\section*{Germanium condensation: the thickness--composition law}

\subsection*{Problem}

A model Si$_{1-x}$Ge$_x$ film lies on a buried oxide. It starts with the uniform Ge atom fraction $x_i = 0.20$ and the thickness $h_i = 60$~nm, with no oxide on top. It is oxidised from above until the remaining semiconductor is $h_f = 24$~nm thick. The premises are:

\begin{description}
\item[P1] The growing oxide is SiO$_2$. It takes up every Si atom that leaves the film, and no Ge crosses the oxidation front.
\item[P2] No atoms cross the buried interface. The film is planar and laterally uniform, and its area is fixed.
\item[P3] The number density $n$ of atoms in the film, Si and Ge counted together, is independent of composition and time.
\end{description}

The following parameters are assumed. Results that depend on them belong to the model.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Atom density of the film & $n$ & $50\ \mathrm{nm^{-3}}$ \\
Density of SiO$_2$ formula units & $n_{\mathrm{ox}}$ & $22\ \mathrm{nm^{-3}}$ \\
Relative excess volume of a Ge atom & $\beta$ & $0.12$ \\
Si--Ge interdiffusion coefficient & $D$ & $1.0\ \mathrm{nm^2/s}$ \\
Speed of the oxidation front & $v$ & $0.005\ \mathrm{nm/s}$ \\
\hline
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive the relation between thickness and mean Ge fraction. Find the final fraction $x_f$, the share of the Si that is consumed, the thickness at which the film is pure Ge, and the sensitivity of $x_f$ to the final thickness.
\item[(b)] Find the thickness of the oxide grown.
\item[(c)] Replace P3 by \textbf{P3$'$}: at every composition a Si atom occupies the volume $\Omega = 1/n$ and a Ge atom the volume $(1+\beta)\Omega$. Find the corrected final fraction and the corrected pure-Ge thickness.
\item[(d)] Return to P3 and let Ge move by Fickian interdiffusion, with $D$ and $v$ constant. Bound the Ge fraction at the top and at the bottom of the final film. Find a front speed that guarantees a top-to-bottom ratio of at most $r = 1.05$.
\item[(e)] Suppose that a second film, with the same $x_i$, $h_i$ and $h_f$, ends with the mean fraction $x_m = 0.47$. Find the share of its Ge that was lost, under P3 and under P3$'$.
\end{enumerate}

\subsection*{Conventions}

The coordinate $z$ points upward from the buried interface, and the film occupies $0<z<h(t)$. The local Ge atom fraction is $x(z,t)$. The numbers of Ge and Si atoms in the film per unit area are $N_{\mathrm{Ge}}$ and $N_{\mathrm{Si}}$. The mean fraction is
\begin{equation}
\bar x = \frac{N_{\mathrm{Ge}}}{N_{\mathrm{Ge}}+N_{\mathrm{Si}}},
\label{eq:mean}
\end{equation}
and $x_f$ is its value at $h=h_f$. Under P3 the denominator equals $nh$, and $\bar x$ is the depth average of $x$. A prime marks a result obtained under P3$'$.

\subsection*{Solution}

\subsubsection*{(a) Germanium balance}

By P1 and P2 no Ge atom leaves the film, so $N_{\mathrm{Ge}}$ keeps its initial value. With P3,
\begin{equation}
N_{\mathrm{Ge}} = n\int_0^{h} x\,dz = n\,\bar x\,h = n\,x_i h_i .
\label{eq:balance}
\end{equation}
Here $N_{\mathrm{Ge}} = 50\ \mathrm{nm^{-3}}\times 0.20\times 60\ \mathrm{nm} = 600\ \mathrm{nm^{-2}}$. The density cancels from the last equality of \eqref{eq:balance}, which leaves the thickness--composition law
\begin{equation}
\bar x\,h = x_i h_i, \qquad \boxed{x_f = x_i\,\frac{h_i}{h_f}} .
\label{eq:law}
\end{equation}
Neither the oxidation rate nor the shape of $x(z,t)$ entered. The law therefore holds for the mean of any depth profile and for any thickness history that obeys P1--P3. For the given film,
\begin{equation}
x_f = 0.20\times\frac{60\ \mathrm{nm}}{24\ \mathrm{nm}} = 0.500.
\end{equation}

The remaining atoms are Si:
\begin{equation}
N_{\mathrm{Si}} = nh - N_{\mathrm{Ge}} = n\,(h - x_i h_i).
\label{eq:si}
\end{equation}
This falls from $2400\ \mathrm{nm^{-2}}$ at $h_i$ to $600\ \mathrm{nm^{-2}}$ at $h_f$. The consumed share of the initial Si is
\begin{equation}
f_{\mathrm{Si}} = \frac{h_i-h_f}{(1-x_i)\,h_i}
= \frac{36\ \mathrm{nm}}{48\ \mathrm{nm}} = 0.750.
\end{equation}

The film is pure Ge when $N_{\mathrm{Si}}=0$. By \eqref{eq:si} this happens at
\begin{equation}
\boxed{h_{\mathrm{Ge}} = x_i h_i} = 0.20\times 60\ \mathrm{nm} = 12\ \mathrm{nm}.
\label{eq:pure}
\end{equation}
Further thinning would remove Ge, against P1. The range of \eqref{eq:law} is thus $h_{\mathrm{Ge}}\le h\le h_i$. In the form $\bar x = h_{\mathrm{Ge}}/h$ the law shows that the starting film enters through the product $x_i h_i$: two films with the same product have the same mean fraction at every thickness that both reach.

Differentiating \eqref{eq:law} gives the sensitivity to the end point,
\begin{equation}
\frac{d\bar x}{dh} = -\frac{x_i h_i}{h^2} = -\frac{\bar x}{h}.
\end{equation}
At $h_f$ the slope is $-0.0208\ \mathrm{nm^{-1}}$, steeper than at the start by the factor $(h_i/h_f)^2 = 6.25$. To first order, a relative error in $h_f$ produces a relative error in $x_f$ of equal size and opposite sign.

\subsubsection*{(b) Silicon balance and oxide thickness}

Each consumed Si atom forms one SiO$_2$ unit (P1). By \eqref{eq:si} the film has given up $n(h_i-h)$ Si atoms per unit area, and an oxide of thickness $d$ holds $n_{\mathrm{ox}}d$ of them. Equating the two,
\begin{equation}
d = \frac{n}{n_{\mathrm{ox}}}\,(h_i-h).
\label{eq:oxide}
\end{equation}
At the final thickness,
\begin{equation}
d_f = \frac{50\ \mathrm{nm^{-3}}}{22\ \mathrm{nm^{-3}}}\times 36\ \mathrm{nm} = 81.8\ \mathrm{nm}.
\end{equation}
The outer surface lies at $z=h+d$, so it has risen by $d_f-(h_i-h_f) = 45.8$~nm. Complete condensation, $h=h_{\mathrm{Ge}}$, requires $109$~nm of oxide. Eliminating $h$ between \eqref{eq:law} and \eqref{eq:oxide} gives the composition in terms of the oxide grown:
\begin{equation}
\bar x = \frac{x_i}{1-n_{\mathrm{ox}}d/(n h_i)} .
\end{equation}

\subsubsection*{(c) Composition-dependent density}

Under P3$'$ the thickness is the sum of the atomic volumes per unit area. With $N_{\mathrm{Si}} = N_{\mathrm{Ge}}(1-\bar x)/\bar x$ from \eqref{eq:mean},
\begin{equation}
h = \Omega\left[N_{\mathrm{Si}} + (1+\beta)N_{\mathrm{Ge}}\right]
= \Omega N_{\mathrm{Ge}}\,\frac{1+\beta\bar x}{\bar x}.
\label{eq:volume}
\end{equation}
The sum is linear in the atom numbers, so it does not depend on the depth profile. $N_{\mathrm{Ge}}$ is still conserved by P1 and P2, and \eqref{eq:law} is replaced by
\begin{equation}
\frac{\bar x\,h}{1+\beta\bar x} = \frac{x_i h_i}{1+\beta x_i}.
\label{eq:lawb}
\end{equation}
Set $h=h_f$ and solve for the reciprocal of the fraction:
\begin{equation}
\frac{1}{x_f'} = \frac{h_f\,(1+\beta x_i)}{x_i h_i}-\beta
= \frac{1+\beta x_i-\beta x_f}{x_f},
\end{equation}
where $x_f = x_i h_i/h_f$ is the constant-density value. Hence
\begin{equation}
x_f' = \frac{x_f}{1-\beta\,(x_f-x_i)}
= \frac{0.500}{1-0.0360} = 0.519.
\label{eq:xfb}
\end{equation}
For $\beta>0$ the enriched film holds fewer atoms per unit volume than the starting film, so the conserved Ge makes up a larger share than \eqref{eq:law} predicts. Rearranging \eqref{eq:xfb},
\begin{equation}
\frac{x_f'-x_f}{x_f'} = \beta\,(x_f-x_i) = 3.60\,\%.
\end{equation}
In this model, ``nearly constant density'' therefore means $|\beta|\,(x_f-x_i)\ll 1$.

Setting $\bar x=1$ in \eqref{eq:lawb} gives the pure-Ge thickness
\begin{equation}
h_{\mathrm{Ge}}' = x_i h_i\,\frac{1+\beta}{1+\beta x_i} = 13.1\ \mathrm{nm}.
\label{eq:pureb}
\end{equation}
For $\beta\to0$, \eqref{eq:xfb} and \eqref{eq:pureb} reduce to \eqref{eq:law} and \eqref{eq:pure}. By \eqref{eq:volume} each Si atom removed takes the volume $\Omega=1/n$ from the film, so \eqref{eq:oxide} holds under P3$'$ as well. The table lists the film and oxide thicknesses needed for a target fraction, from \eqref{eq:law}, \eqref{eq:lawb} and \eqref{eq:oxide}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\bar x$ & $h$ (nm) & $d$ (nm) & $h'$ (nm) & $d'$ (nm) \\
\hline
0.30 & 40.0 & 45.5 & 40.5 & 44.4 \\
0.50 & 24.0 & 81.8 & 24.8 & 79.9 \\
0.75 & 16.0 & 100.0 & 17.0 & 97.7 \\
1.00 & 12.0 & 109.1 & 13.1 & 106.5 \\
\hline
\end{tabular}
\end{center}

\subsubsection*{(d) Mean and local composition}

The front lies at $h(t)=h_i-vt$ and reaches $h_f$ after $(h_i-h_f)/v = 7200$~s. The Ge flux is $J=-nD\,\partial_z x$. The Si flux is taken equal and opposite, so the lattice is at rest relative to the buried oxide. Continuity gives
\begin{equation}
\partial_t x = D\,\partial_z^2 x, \qquad x(z,0)=x_i .
\label{eq:diff}
\end{equation}
At the buried interface $J=0$ (P2). The Ge flux through the moving front is $J-nx\,dh/dt = J+nxv$, and it vanishes by P1. The boundary conditions are therefore
\begin{equation}
\partial_z x = 0 \quad (z=0), \qquad D\,\partial_z x = v\,x \quad (z=h).
\label{eq:bc}
\end{equation}
Write $x_{\mathrm{bot}}=x(0,t)$ and $x_{\mathrm{top}}=x(h,t)$. The Leibniz rule, with \eqref{eq:diff} and \eqref{eq:bc}, yields
\begin{equation}
\frac{d}{dt}\int_0^{h(t)} x\,dz = \Big[D\,\partial_z x\Big]_0^{h} - v\,x_{\mathrm{top}} = 0,
\end{equation}
which recovers \eqref{eq:law} for any $D$ and $v$.

To bound the profile, use the maximum principle: a bounded solution of the diffusion equation that is non-negative at $t=0$ and on both boundaries is non-negative throughout. Since $D$ and $v$ are constant, the two functions
\begin{equation}
g = \partial_z x, \qquad w = v\,x - D\,\partial_z x
\end{equation}
obey the same diffusion equation as $x$. Their initial and boundary values follow from \eqref{eq:diff} and \eqref{eq:bc}:
\begin{itemize}
\item $g=0$ at $t=0$, $g=0$ at $z=0$, and $g=v\,x_{\mathrm{top}}/D$ at $z=h$;
\item $w=v\,x_i$ at $t=0$, $w=v\,x_{\mathrm{bot}}$ at $z=0$, and $w=0$ at $z=h$.
\end{itemize}
All of these are non-negative because $x\ge0$. Hence $g\ge0$ and $w\ge0$, that is,
\begin{equation}
0\le\partial_z x\le\frac{v}{D}\,x .
\end{equation}
So $x$ does not decrease with $z$, and $x\,e^{-vz/D}$ does not increase with $z$. Comparing the latter with its values at the two boundaries,
\begin{equation}
x_{\mathrm{top}}\,e^{-v(h-z)/D}\le x(z,t)\le x_{\mathrm{bot}}\,e^{vz/D}.
\label{eq:envelope}
\end{equation}
Define the P\'eclet number $P=vh/D$. Averaging \eqref{eq:envelope} over the depth gives
\begin{equation}
x_{\mathrm{top}}\,\frac{1-e^{-P}}{P}\le\bar x\le x_{\mathrm{bot}}\,\frac{e^{P}-1}{P},
\end{equation}
and therefore
\begin{equation}
\frac{P\,\bar x}{e^{P}-1}\le x_{\mathrm{bot}}\le\bar x\le x_{\mathrm{top}}\le\frac{P\,\bar x}{1-e^{-P}} .
\label{eq:bounds}
\end{equation}
To first order in $P$ the outer bounds are $\bar x\,(1\mp P/2)$. For $P\ll1$ the law \eqref{eq:law} thus gives the local fraction as well as the mean. For the final film,
\begin{equation}
P_f = \frac{0.005\ \mathrm{nm/s}\times 24\ \mathrm{nm}}{1.0\ \mathrm{nm^2/s}} = 0.120,
\end{equation}
and the Ge fraction lies between $0.471$ and $0.531$ at every depth.

P1 requires Si at the front, $x_{\mathrm{top}}<1$. Since $P\bar x = v\,h_{\mathrm{Ge}}/D = 0.0600$ is constant and below 1, the upper bound in \eqref{eq:bounds} rises as the film thins and reaches 1 at
\begin{equation}
h^{*} = -\frac{D}{v}\,\ln\!\left(1-\frac{v\,h_{\mathrm{Ge}}}{D}\right) = 12.4\ \mathrm{nm}.
\end{equation}
Because $h_f>h^{*}$, Si is present at the front during the whole run. The gradient at the front is positive by \eqref{eq:bc}, so $x_{\mathrm{top}}>\bar x$. If the run continued at constant $v$, the front would therefore reach $x=1$ at a thickness between $h_{\mathrm{Ge}}$ and $h^{*}$, with Si still left below it. The front has to slow down for the whole film to become pure Ge.

The mean Ge fraction climbs ever more steeply as the film thins from $h_i = 60$ nm and $x_i = 0.20$, and under P3$'$ with $\beta = 0.12$ it reaches pure Ge already at $13.1$ nm instead of $12$ nm. The figure also shows the outer bounds of \eqref{eq:bounds} for $v = 0.005$ nm/s and $D = 1.0\ \mathrm{nm^2/s}$, which enclose the P3 curve in a band of constant width $P\bar x = 0.0600$. Each curve applies only up to the line $x=1$, which the upper bound meets at $h^{*}$.

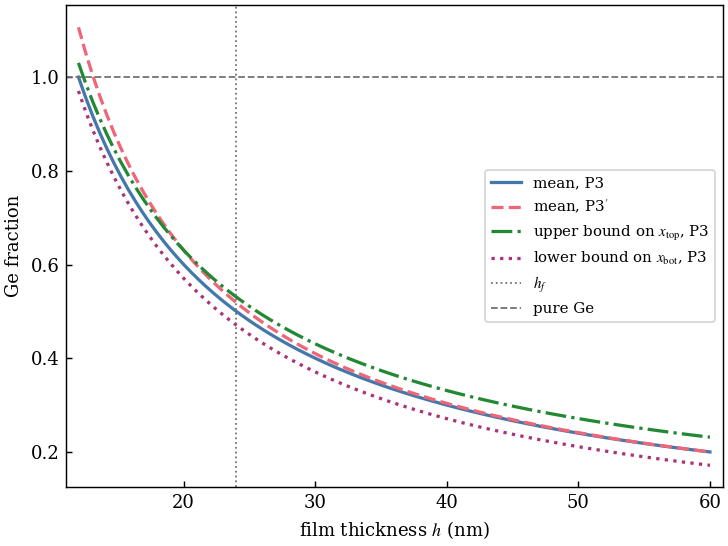

Setting $z=h$ in the right-hand inequality of \eqref{eq:envelope} gives $x_{\mathrm{top}}/x_{\mathrm{bot}}\le e^{P}$, and $e^{P_f}=1.13$. A sufficient condition for a final ratio of at most $r$ is
\begin{equation}
v\le\frac{D}{h_f}\,\ln r
= \frac{1.0\ \mathrm{nm^2/s}}{24\ \mathrm{nm}}\,\ln 1.05
= 0.00203\ \mathrm{nm/s}.
\end{equation}
At this speed the run takes $2.46$ times as long. By \eqref{eq:law} and \eqref{eq:oxide}, $x_f$ and $d_f$ are unchanged.

\subsubsection*{(e) Germanium loss}

Now drop the premise that Ge stays in the film, and let $L$ be the lost share of the initial $N_{\mathrm{Ge}}$. Under P3 the Ge content at any stage is still $n\bar x h$, so
\begin{equation}
L = 1-\frac{x_m h_f}{x_i h_i}
= 1-\frac{11.28\ \mathrm{nm}}{12.00\ \mathrm{nm}} = 6.0\,\%.
\end{equation}
Under P3$'$ the content is $n\bar x h/(1+\beta\bar x)$ by \eqref{eq:volume}, so
\begin{equation}
L' = 1-\frac{x_m h_f}{x_i h_i}\,\frac{1+\beta x_i}{1+\beta x_m} = 8.9\,\%.
\label{eq:lossb}
\end{equation}
For $\beta>0$ and $x_m>x_i$ the last fraction is below 1, so the constant-density balance underestimates the loss. A final fraction that matches \eqref{eq:law}, $x_m=x_f$, corresponds by \eqref{eq:lossb} to the loss
\begin{equation}
L' = \frac{\beta\,(x_f-x_i)}{1+\beta x_f} = 3.4\,\%,
\end{equation}
and zero loss under P3$'$ corresponds to $x_m = x_f' = 0.519$.
\end{document_placeholder}